Student: An ion with a partly filled shell carries angular momentum. Why should its magnetic moment average to zero just because a level is nondegenerate?

Lecturer: Because the moment is odd under time reversal. Here are the premises. Time reversal T is antiunitary: it conjugates numbers, T(c|u⟩) = c*T|u⟩, and it conjugates overlaps, ⟨Tu|Tv⟩ = ⟨u|v⟩*. It leaves positions unchanged and reverses momenta and spins. An operator A is time-odd if TAT⁻¹ = −A and time-even if TAT⁻¹ = A.

We measure the orbital and spin angular momenta L and S in units of ħ. The electronic moment is μ = −μ_B(L + g_e S), where μ_B is the Bohr magneton and g_e > 0 is the spin g factor. Thus L, S and μ are Hermitian and time-odd.

We take the zero-field Hamiltonian H to be time-even. Kinetic energy, Coulomb repulsion, an electrostatic crystal field and spin-orbit coupling all qualify, since each has real coefficients and an even number of time-odd factors. Nuclear spins are left out, states are normalised, and the spectrum is taken as discrete wherever we sum over it.

Student: You have assumed no spatial symmetry. What forces the moment to cancel without one?

Lecturer: Let H|0⟩ = E₀|0⟩ with E₀ nondegenerate. Since T commutes with H and E₀ is real, T|0⟩ is an eigenvector with the same energy. The eigenspace is one-dimensional and T preserves norms, so for some real φ

T|0⟩ = exp(iφ)|0⟩.   (1)

For a Hermitian time-odd A,

⟨0|A|0⟩* = ⟨T0|TA0⟩ = −⟨T0|A|T0⟩ = −⟨0|A|0⟩.

The first equality is antiunitarity, the second is TA = −AT, and in the third the phase from (1) cancels between bra and ket. The mean of a Hermitian operator is real, so this mean equals its own negative:

⟨0|A|0⟩ = 0.   (2)

That is quenching. It holds for every component of L, S and μ.

Student: Take one electron with spin up in a spin-independent potential. It can be in an energy eigenstate and have ⟨S_z⟩ = 1/2. Why is that no counterexample?

Lecturer: Its level is degenerate. Apply T to (1) once more:

T²|0⟩ = exp(−iφ)T|0⟩ = |0⟩.

A nondegenerate level therefore requires T² = +1 on that state. For one electron T = −iσ_y K, where σ_y is the Pauli matrix and K is complex conjugation in the position and S_z representation. The matrix −iσ_y is real and its square is −1, so T² = −1. For N electrons there is one such matrix for each spin, and T² = (−1)ᴺ. With N odd, every level is degenerate, which is Kramers' theorem. With N even, a nondegenerate level is allowed.

Student: Can I read (2) as saying that the wave function is real? Doesn't reality depend on the basis?

Lecturer: It does, and T² = +1 supplies a suitable basis. For any vector v, the vectors

v₁ = v + Tv and v₂ = i(v − Tv)

are unchanged by T, and v = (v₁ − iv₂)/2. Invariant vectors therefore span the space. The overlap of two of them equals its own conjugate, so Gram-Schmidt orthogonalisation uses real coefficients and preserves invariance. We obtain an orthonormal basis with T|α⟩ = |α⟩. In it, antiunitarity gives for any operator O

⟨α|O|β⟩* = ⟨α|TOT⁻¹|β⟩.   (3)

Hence H is real and symmetric, while a Hermitian time-odd A is purely imaginary and antisymmetric. The construction also works inside each eigenspace of H, because T maps that eigenspace onto itself.

By (1), the vector exp(iφ/2)|0⟩ is invariant, so its coefficients c_α are real. The mean Σ c_α A_αβ c_β then vanishes by antisymmetry, which is (2) again.

For a spinless particle of mass M, T = K. A nondegenerate eigenfunction ψ is then real up to a constant phase, and its current density

j = (ħ/M) Im(ψ*∇ψ)

vanishes at every point. With spin, invariance under T does not require each spinor component to be real. The current density operator is still Hermitian and time-odd, so its mean vanishes by (2).

Student: Does a vanishing mean imply that the angular momentum is gone?

Lecturer: No. Complete |0⟩ to an orthonormal set of eigenstates |n⟩ with energies E_n, and let Σ′ denote a sum over n ≠ 0. Inserting this set gives

⟨0|A²|0⟩ = Σ′ |⟨n|A|0⟩|²,

which is positive unless A|0⟩ = 0. Equation (2) removes the diagonal element and leaves the off-diagonal ones available to a perturbation.

Student: You listed spin-orbit coupling as time-even. How could it then restore an orbital moment and shift a g factor?

Lecturer: It can when the orbital state is nondegenerate but the full level is degenerate. Take a single LS term with S > 0 and a spin-independent, time-even Hamiltonian. For this step, |n⟩ denotes its orbital eigenstates, and the lowest, |0⟩, is nondegenerate. Including spin, the ground level has 2S + 1 states. On the orbital space time reversal acts as K, with K² = +1. Thus ⟨0|L|0⟩ = 0, and we can choose all the |n⟩ invariant.

Now add spin-orbit coupling with a real constant λ and a uniform magnetic field B. Throughout, the field enters through the Zeeman energy −μ·B; the diamagnetic term is left out of the model. The perturbation is

V = λL·S + μ_B B·(L + g_e S) = L·X + g_e μ_B B·S,   (4)

with X = λS + μ_B B. Assume that the matrix elements of V are small compared with the gaps E_n − E₀, and work to second order. Degenerate perturbation theory gives an operator on the spin states, with energies measured from E₀:

H_eff = ⟨0|V|0⟩ − Σ′ ⟨0|V|n⟩⟨n|V|0⟩/(E_n − E₀).   (5)

Quenching reduces the first term to g_e μ_B B·S. The spin Zeeman energy cannot connect different orbital states, so the second term is −Λ_ij X_i X_j, where repeated Cartesian indices are summed and

Λ_ij = Σ′ ⟨0|L_i|n⟩⟨n|L_j|0⟩/(E_n − E₀).   (6)

Student: The spin components do not commute, and those matrix elements are complex. May you combine the cross terms?

Lecturer: Yes. By (3), both matrix elements in each numerator are imaginary, so Λ is real. Hermiticity of L gives Λ_ij* = Λ_ji, so Λ is also symmetric. The components of B are numbers, and the two cross terms therefore add to −2λμ_B Λ_ij B_i S_j. Keeping the order of the spin operators in the remaining product, we get

H_eff = μ_B B_i g_ij S_j − λ²Λ_ij S_i S_j − μ_B²Λ_ij B_i B_j,   (7)

g_ij = g_e δ_ij − 2λΛ_ij.   (8)

For any real vector u,

u_i Λ_ij u_j = Σ′ |⟨n|u·L|0⟩|²/(E_n − E₀) ≥ 0.

To this order, the principal g values are thus at most g_e for λ > 0 and at least g_e for λ < 0.

Student: Where is the orbital moment in this, and why does it not contradict (2)?

Lecturer: Let |ξ⟩ be a spin eigenstate of H_eff. To first order, the perturbed state is

|0⟩|ξ⟩ − Σ′ |n⟩ ⟨n|L_j|0⟩ X_j|ξ⟩/(E_n − E₀).

In the mean of L_i, the two cross terms between the unperturbed part and the admixture give −(Λ_ij + Λ_ji)⟨X_j⟩. At zero field this is

⟨L_i⟩ = −2λΛ_ij ⟨S_j⟩.

The restored orbital moment is linear in the mean spin. In a degenerate level that mean can be nonzero. If the λ² term in (7) splits off a nondegenerate state, (2) makes its mean spin vanish, and its mean orbital moment vanishes too. Spin-orbit coupling cannot give a zero-field moment to a state that is nondegenerate with spin included.

Student: Should I then use (8) for Pr³⁺ in a crystal field?

Lecturer: Our model of that ion has a different premise: spin-orbit coupling is diagonalised first. We take two 4f electrons in the Hund's-rule multiplet L = 5, S = 1, J = 4, where J = L + S as an operator, and we restrict the crystal field and the Zeeman energy to these nine states. By the projection theorem, L + g_e S acts within the multiplet as g_J J. Setting g_e = 2,

g_J = 1 + [J(J + 1) + S(S + 1) − L(L + 1)]/[2J(J + 1)] = 4/5.

Here N = 2, so T² = +1. From now on |n⟩ denotes the crystal-field states, spin included, and we suppose that the ground state |0⟩ is a singlet, meaning nondegenerate. The perturbation is V = g_J μ_B B·J. Its mean vanishes by (2), and (5) becomes the energy shift

δE = −g_J² μ_B² Ω_ij B_i B_j,

Ω_ij = Σ′ ⟨0|J_i|n⟩⟨n|J_j|0⟩/(E_n − E₀).   (9)

The arguments used for Λ show that Ω is real, symmetric and positive semidefinite. By the Hellmann-Feynman theorem,

⟨μ_i⟩ = −∂δE/∂B_i = 2g_J² μ_B² Ω_ij B_j.

Take ρ independent, identically oriented ions per unit volume at absolute zero, each feeling the applied field. With μ₀ the vacuum permeability, their SI susceptibility is

χ_ij = μ₀ρ ∂⟨μ_i⟩/∂B_j = 2μ₀ρ g_J² μ_B² Ω_ij.   (10)

This is Van Vleck paramagnetism: a susceptibility with nonnegative principal values that is finite at absolute zero.

Student: Now you have a moment in a nondegenerate state after all. Which premise failed?

Lecturer: With the external field held fixed, V is time-odd. The total Hamiltonian H + V is no longer time-even, so (1) does not follow. In the invariant basis the first-order admixtures −⟨n|V|0⟩/(E_n − E₀) are imaginary, and the state ceases to be real. The admixtures and the moment are proportional to B and vanish with it.

Student: You still have to produce a crystal field with such a singlet.

Lecturer: Put the ion at a cubic site in a model gate oxide, and assume the time-even crystal field

H = −WQ, Q = J_x⁴ + J_y⁴ + J_z⁴,

with an assumed strength W > 0. Use the states |4,m⟩ with J_z = m and the ladder operators J± = J_x ± iJ_y, for which

J₊|4,m⟩ = √(20 − m(m + 1)) |4,m+1⟩

and J₋ is the adjoint of J₊. Expanding the fourth powers gives

Q = J_z⁴ + (J₊⁴ + J₋⁴ + D)/8,

where D is the sum of the six orderings of two J₊ and two J₋. The terms J_z⁴ and D/8 are diagonal. For |m| = 0, 1, 2, 3, 4 they give

Q_mm = 290, 263, 203, 173, 278.

The other terms change m by 4. They couple m = 0 to ±4 with element 3√70, couple 3 to −1 and −3 to 1 with element 15√7, and couple 2 to −2 with element 45.

Define |±⟩ = (|4,4⟩ ± |4,−4⟩)/√2. Then Q separates into blocks of size one or two. A block with diagonal entries p and q and coupling w has eigenvalues (p + q)/2 ± √((p − q)²/4 + w²), so we find:

|4,0⟩ and |+⟩, with coupling 6√35: 320 and 248
|−⟩ alone: 278
m = 3, −1, and likewise m = −3, 1: 278 and 158
m = 2, −2: 248 and 158

The largest eigenvalue occurs once, so the ground state of H is a singlet. In its block, the ratio of the |+⟩ amplitude to the |4,0⟩ amplitude is √(5/7), and normalisation gives

|0⟩ = √(7/12) |4,0⟩ + √(5/12) |+⟩.

The first excited level is a triplet that contains |−⟩ and lies higher by Δ = 42 W.

Student: Can I see both the quenching and the induced moment in that state?

Lecturer: Apply J_z. Since J_z|4,0⟩ = 0 and J_z|+⟩ = 4|−⟩,

J_z|0⟩ = √(20/3) |−⟩.

This is orthogonal to |0⟩, so ⟨J_z⟩ = 0, while ⟨J_z²⟩ = 20/3. Cubic symmetry gives the same values for x and y, and the three mean squares add to J(J + 1) = 20.

A single excited state contributes to Ω_zz in (9). A second-rank tensor with cubic symmetry is isotropic, so Ω_ij = 20δ_ij/(3Δ). For a field B along z, the moment and the susceptibility (10) become

⟨μ_z⟩ = (40/3) g_J² μ_B² B/Δ,

χ = (40/3) μ₀ρ g_J² μ_B²/Δ.   (11)

Student: Put in numbers. Does second order suffice at a field of 5 T?

Lecturer: Take the assumed values W = 0.25 meV and ρ = 1.0 × 10²⁰ cm⁻³, so that the results belong to this model. The gap is Δ = 10.5 meV. The Zeeman element joining |0⟩ to |−⟩ is √(20/3) g_J μ_B B = 0.598 meV, or 0.057 of the gap.

Equation (11) gives χ = 5.48 × 10⁻⁵ and an induced moment of 0.2352 μ_B per ion. Diagonalising the full 9 × 9 matrix H + g_J μ_B B J_z and differentiating its lowest eigenvalue with respect to B gives 0.2349 μ_B, which is lower by 0.12 percent. The largest eigenvalue of μ_z in the multiplet is 4g_J μ_B = 3.2 μ_B. The singlet acquires 7.3 percent of that moment at 5 T, and by (2) its mean moment at zero field is zero.

The comparison of (11) with the full diagonalisation extends to other fields, and the plot shows both moments against $B$ along $z$ at fixed W = 0.25 meV. Both start from zero, as quenching requires, and they are indistinguishable at the marked field of 5 T. Once the Zeeman element is no longer small compared with Δ, the full result bends below the straight line of (11) and stays under the bound of 3.2 μ_B, which the second-order result eventually crosses.

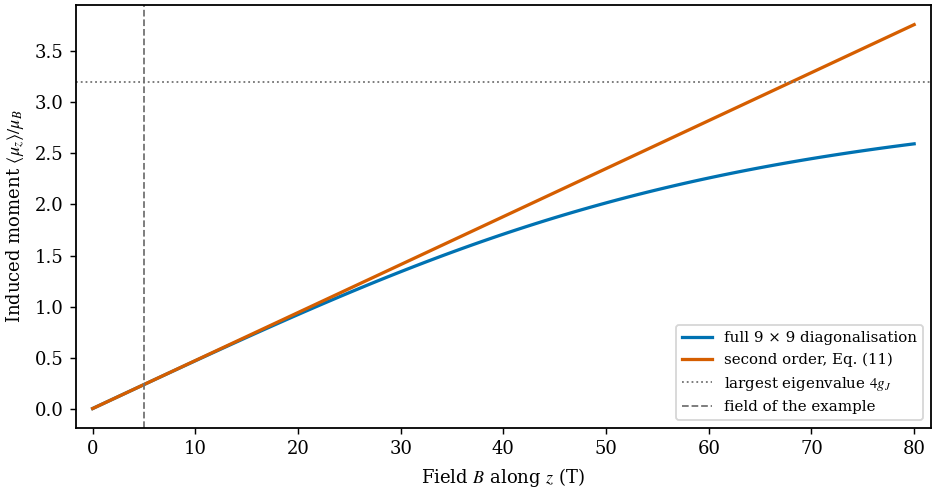

